# How the Gaunt energy of Hg$^{78+}$ responds to changes

## Premises

We use atomic units, $\mathbf p=-i\nabla$, $c$ = 137.036, and a fixed point nucleus with $Z$ = 80. The electron interaction is instantaneous and is taken to first order. For a determinant of orbitals $a,b$ its energy is $E=(aa|bb)-(ab|ba)$.

An orbital has a large two-spinor $L$ and a small one $S$. The Dirac matrices $\boldsymbol\alpha$ couple the two, giving the current

$$\mathbf j_{\mu\nu}=\psi_\mu^\dagger\boldsymbol\alpha\psi_\nu=L_\mu^\dagger\boldsymbol\sigma S_\nu+S_\mu^\dagger\boldsymbol\sigma L_\nu .$$

The Breit operator is the Gaunt term $-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2/r_{12}$ plus the gauge term $-\tfrac12(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)r_{12}$, whose derivatives act on $r_{12}$. After integration by parts in the second,

$$(\mu\nu|\kappa\lambda)_{\rm G}=-\iint\frac{\mathbf j_{\mu\nu}(1)\cdot\mathbf j_{\kappa\lambda}(2)}{r_{12}},\qquad
(\mu\nu|\kappa\lambda)_{\rm gauge}=-\frac12\iint(\nabla\cdot\mathbf j_{\mu\nu})_1\,(\nabla\cdot\mathbf j_{\kappa\lambda})_2\,r_{12}. \tag{1}$$

For exponentially decaying functions $u,v$, the relation $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$ gives

$$\iint\frac{\nabla u(1)\cdot\nabla v(2)}{r_{12}}=4\pi\int uv\,d^3r. \tag{2}$$

## Separating the spin

A restricted kinetically balanced (RKB) basis expands $L$ in two-spinors $\chi_\mu$ and $S$ in $\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu/2c$.

> **Predict.** Which power of $c$ does an $(LS|LS)$ Gaunt integral carry, and which kinds of interaction does it contain?

The Pauli algebra gives $\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf p)=\mathbf p-i\boldsymbol\sigma\times\mathbf p$. Each $LS$ basis current therefore splits into a convection part and a spin part:

$$\frac1{2c}\left[\chi_\mu^\dagger\mathbf p\chi_\nu-i\chi_\mu^\dagger(\boldsymbol\sigma\times\mathbf p)\chi_\nu\right].$$

An $(LS|LS)$ integral contains two such currents, so in a fixed basis it is proportional to $c^{-2}$.

The Dirac equation gives $S=c\,\boldsymbol\sigma\cdot\mathbf pL/(2c^2+\varepsilon-V)$, where $\varepsilon$ excludes the rest energy and $V=-Z/r$. At leading order in $Z/c$ this is $\boldsymbol\sigma\cdot\mathbf pL/2c$, so the large and small expansion coefficients coincide. Adding the $LS$ and $SL$ currents then gives

$$\mathbf j_{\mu\nu}=\frac{\mathbf K_{\mu\nu}+\nabla\times\mathbf s_{\mu\nu}}{2c},\qquad
\mathbf K_{\mu\nu}=-i\left[L_\mu^\dagger\nabla L_\nu-(\nabla L_\mu)^\dagger L_\nu\right],\qquad
\mathbf s_{\mu\nu}=L_\mu^\dagger\boldsymbol\sigma L_\nu . \tag{3}$$

Inserted in (1), this yields three kinds of term, each with the prefactor $-1/4c^2$ and the kernel $1/r_{12}$:

| Term | Product of currents |
|---|---|
| orbit–orbit | $\mathbf K_1\cdot\mathbf K_2$ |
| spin–other-orbit | $\mathbf K_1\cdot(\nabla\times\mathbf s)_2+(\nabla\times\mathbf s)_1\cdot\mathbf K_2$ |
| spin–spin | $(\nabla\times\mathbf s)_1\cdot(\nabla\times\mathbf s)_2$ |

## The reference value

> **Predict.** Both electrons occupy one real $1s$ function of density $\rho=\zeta^3e^{-2\zeta r}/\pi$. Which term survives, and with which sign?

A shared real function has $\mathbf K=0$, which leaves the spin–spin term. As an operator on the spin labels, the current is $\nabla\rho\times\boldsymbol\sigma/2c$. The determinant is a singlet, with $\langle\sigma_{1i}\sigma_{2j}\rangle=-\delta_{ij}$, so for any vectors $\mathbf A,\mathbf B$

$$\langle(\mathbf A\times\boldsymbol\sigma_1)\cdot(\mathbf B\times\boldsymbol\sigma_2)\rangle=-2\,\mathbf A\cdot\mathbf B. \tag{4}$$

This sign cancels the one in (1), and (2) gives a repulsive contact energy:

$$E_0=\frac{2\pi}{c^2}\int\rho^2\,d^3r=\frac{\zeta^3}{4c^2}. \tag{5}$$

For hydrogenic orbitals $\zeta=Z$, so Hg$^{78+}$ has $E_0=Z^3/4c^2$ = 185.5 eV.

## Change 1: expand the orbital

> **Predict.** Set $\zeta=Z-d$, with an assumed screening constant $d$ = 0.3. How does $E_0$ respond?

**Reasoning.** A wider orbital lowers the contact density. Since $E_0\propto\zeta^3$, the energy should fall by the fraction $3d/Z$, or 1.125 %.

**Calculation.** In this model (5) gives a fall of 1.121 %, which is 2.08 eV.

## Change 2: use Dirac orbitals

> **Predict.** Return to the unscreened nucleus and keep all orders of $Z/c$ in the orbitals. Does the energy rise or fall?

For $Z<c$ the Dirac $1s$ orbital with constant spinor $\xi$ is

$$L=g\,\xi,\qquad S=i\eta g\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\xi,\qquad g\propto r^{\gamma-1}e^{-Zr},$$

with $\gamma=\sqrt{1-Z^2/c^2}$ and $\eta=Z/[c(1+\gamma)]$. Its normalised density is $n=(1+\eta^2)g^2$. The Pauli algebra and $2\eta/(1+\eta^2)=Z/c$ give

$$\mathbf j=2\eta g^2\,\boldsymbol\sigma\times\hat{\mathbf r}=\frac Zc\,n\,\boldsymbol\sigma\times\hat{\mathbf r}. \tag{6}$$

**Reasoning.** The leading-order current has the same form, with $\rho$ in place of $n$. The change is thus a contraction of the density, whose mean radius goes from $3/2Z$ to $(2\gamma+1)/2Z$. The kernel is an inverse length, so we estimate a rise by the factor $3/(2\gamma+1)$. With $\gamma$ = 0.8119, that factor is 1.143.

**Calculation.** Equations (1), (4) and (6) give

$$E_{\rm G}=\frac{2Z^2}{c^2}\iint n(1)\,n(2)\,\frac{\cos\theta_{12}}{r_{12}} .$$

The angular average of $\cos\theta_{12}/r_{12}$ is $r_</3r_>^2$, where $r_<$ and $r_>$ are the smaller and larger radius. Put $r_<=t\,r_>$ and integrate over $r_>$:

$$E_{\rm G}=\frac{Z^3}{4c^2}F(\gamma),\qquad
F(\gamma)=\frac{32}{3}\,\frac{\Gamma(4\gamma+1)}{\Gamma(2\gamma+1)^2}\int_0^1\frac{t^{2\gamma+1}\,dt}{(1+t)^{4\gamma+1}} . \tag{7}$$

Here $F(1)=1$, which recovers (5). Differentiating under the integral gives $F'(1)=28\ln2-20$. With $\gamma=1-Z^2/2c^2+\dots$,

$$F=1+(10-14\ln2)\frac{Z^2}{c^2}+O\!\left(\frac{Z^4}{c^4}\right). \tag{8}$$

For Hg$^{78+}$, (7) gives $F$ = 1.128 and $E_{\rm G}$ = 209.2 eV. The energy rises by 12.8 %. The quadratic term of (8) supplies 10.1 percentage points, and higher orders supply the rest.

How far in $Z$ do the expansion and the mean-radius estimate follow the full result? The plot shows $F=E_{\rm G}/E_0$ from (7) against $Z$ at the physical $c$, together with the quadratic form (8) and the factor $3/(2\gamma+1)$. The expansion is accurate for light nuclei but falls increasingly short beyond mercury, whereas the estimate lies slightly too high and follows the steep rise over the whole range shown.

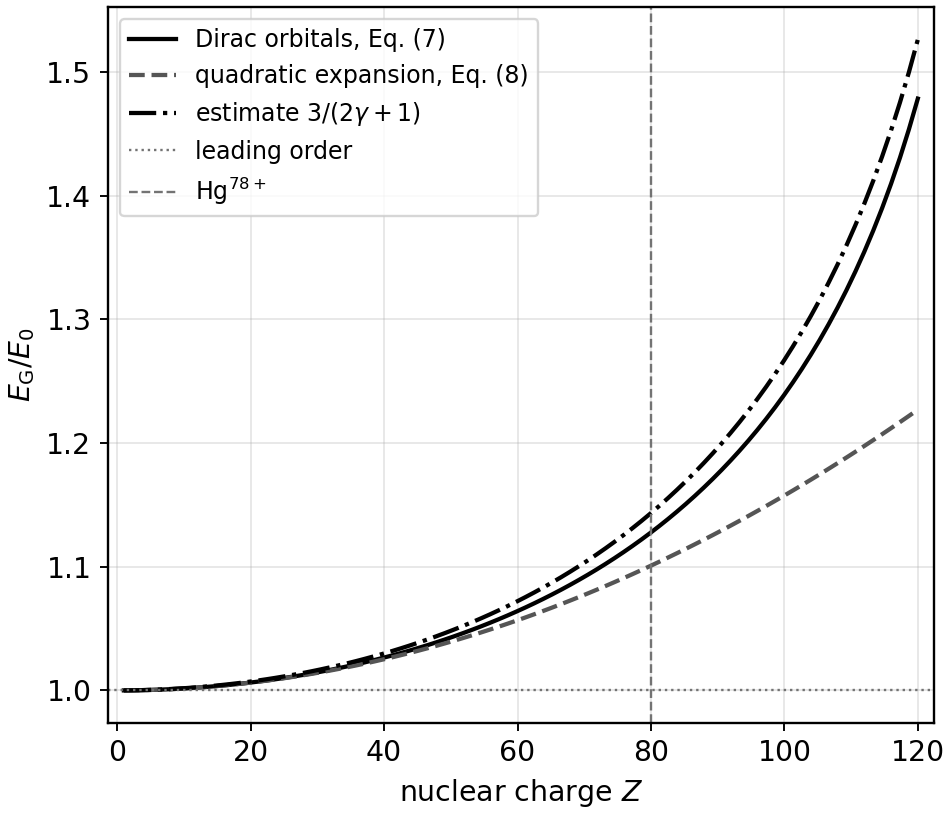

## Change 3: alter $Z$ or $c$

> **Predict.** Halve $Z$, raise it to 83, or double $c$. Is each response stronger or weaker than the scaling $Z^3/c^2$?

**Reasoning.** The coefficient $10-14\ln2$ = 0.296 is positive. In each case $F$ should therefore move in the same direction as $Z^3/c^2$ and strengthen the response. Halving $Z$ and doubling $c$ produce the same $\gamma$, so their energies must differ by a factor of 2.

**Calculation.** The ratios below refer to Hg$^{78+}$ with the physical $c$.

| Change | Ratio from $Z^3/c^2$ | Ratio from (7) | $E_{\rm G}$ (eV) |
|---|---|---|---|
| $Z$ = 40 | 1/8 | 0.1138 | 23.80 |
| $Z$ = 83 | 1.117 | 1.129 | 236.2 |
| $c\to2c$ | 1/4 | 0.2276 | 47.60 |

All three responses are stronger than the leading scaling.

## Change 4: add the gauge term

> **Predict.** By how much does the Breit energy of $1s^2$ differ from the Gaunt energy?

**Reasoning.** By (1), the gauge term couples the divergences of the currents. The spin current in (3) is a curl and has no divergence. With $\mathbf K=0$, the shift should vanish.

**Calculation.** For any radial function $f$,

$$\nabla\cdot\left[f(r)\,\boldsymbol\sigma\times\mathbf r\right]=f'(r)\,\hat{\mathbf r}\cdot(\boldsymbol\sigma\times\mathbf r)=0 .$$

This covers the Dirac current (6) as well. The Breit and Gaunt energies are therefore equal: both are $Z^3/4c^2$ at leading order, and both are 209.2 eV for Hg$^{78+}$ with Dirac orbitals.

## Change 5: excite to a triplet

> **Predict.** At leading order, put the electrons in $1s$ and $2s$ with both spins up. What happens to the Gaunt energy, and does it still equal the Breit energy?

**Reasoning.** The spatial wavefunction now vanishes at $r_{12}=0$, so the contact energy should disappear. Two different radial functions, however, have a convection current between them. It enters through exchange, whose minus sign makes the remaining Gaunt energy positive. This current is radial and has a divergence, so the gauge term should contribute.

**Calculation.** Take

$$\phi_a=\sqrt{\frac{Z^3}{\pi}}\,e^{-Zr},\qquad \phi_b=\sqrt{\frac{Z^3}{32\pi}}\,(2-Zr)\,e^{-Zr/2}.$$

For spherical spin densities $u\hat{\mathbf z}$ and $v\hat{\mathbf z}$, the integral of the two curls is 2/3 of (2). The direct and exchange spin–spin terms thus contain the same $\int\phi_a^2\phi_b^2\,d^3r$ and cancel.

The exchange convection currents are $\mathbf K_{ab}=-\mathbf K_{ba}=-i\nabla W$, where

$$W'=\phi_a\phi_b'-\phi_b\phi_a',\qquad W=\frac{Z^3(3Zr+2)\,e^{-3Zr/2}}{36\sqrt2\,\pi}.$$

The spin–other-orbit term pairs a gradient with a curl and vanishes on integration by parts. The orbit–orbit term remains, and (2) gives

$$E_{\rm G}=\frac{\pi}{c^2}\int W^2\,d^3r=\frac{7}{3^7}\,\frac{Z^3}{c^2}.$$

For Hg$^{78+}$ this is 2.37 eV, or 1.28 % of the ground-state value $E_0$.

In the gauge integral of (1), integration by parts and $\nabla^4r=-8\pi\delta(\mathbf r)$ give

$$E_{\rm gauge}=-\frac{\pi}{c^2}\int W^2\,d^3r=-E_{\rm G}.$$

The excitation therefore lowers the leading-order Gaunt energy from 185.5 eV to 2.37 eV, and lowers the leading-order Breit energy from 185.5 eV to zero.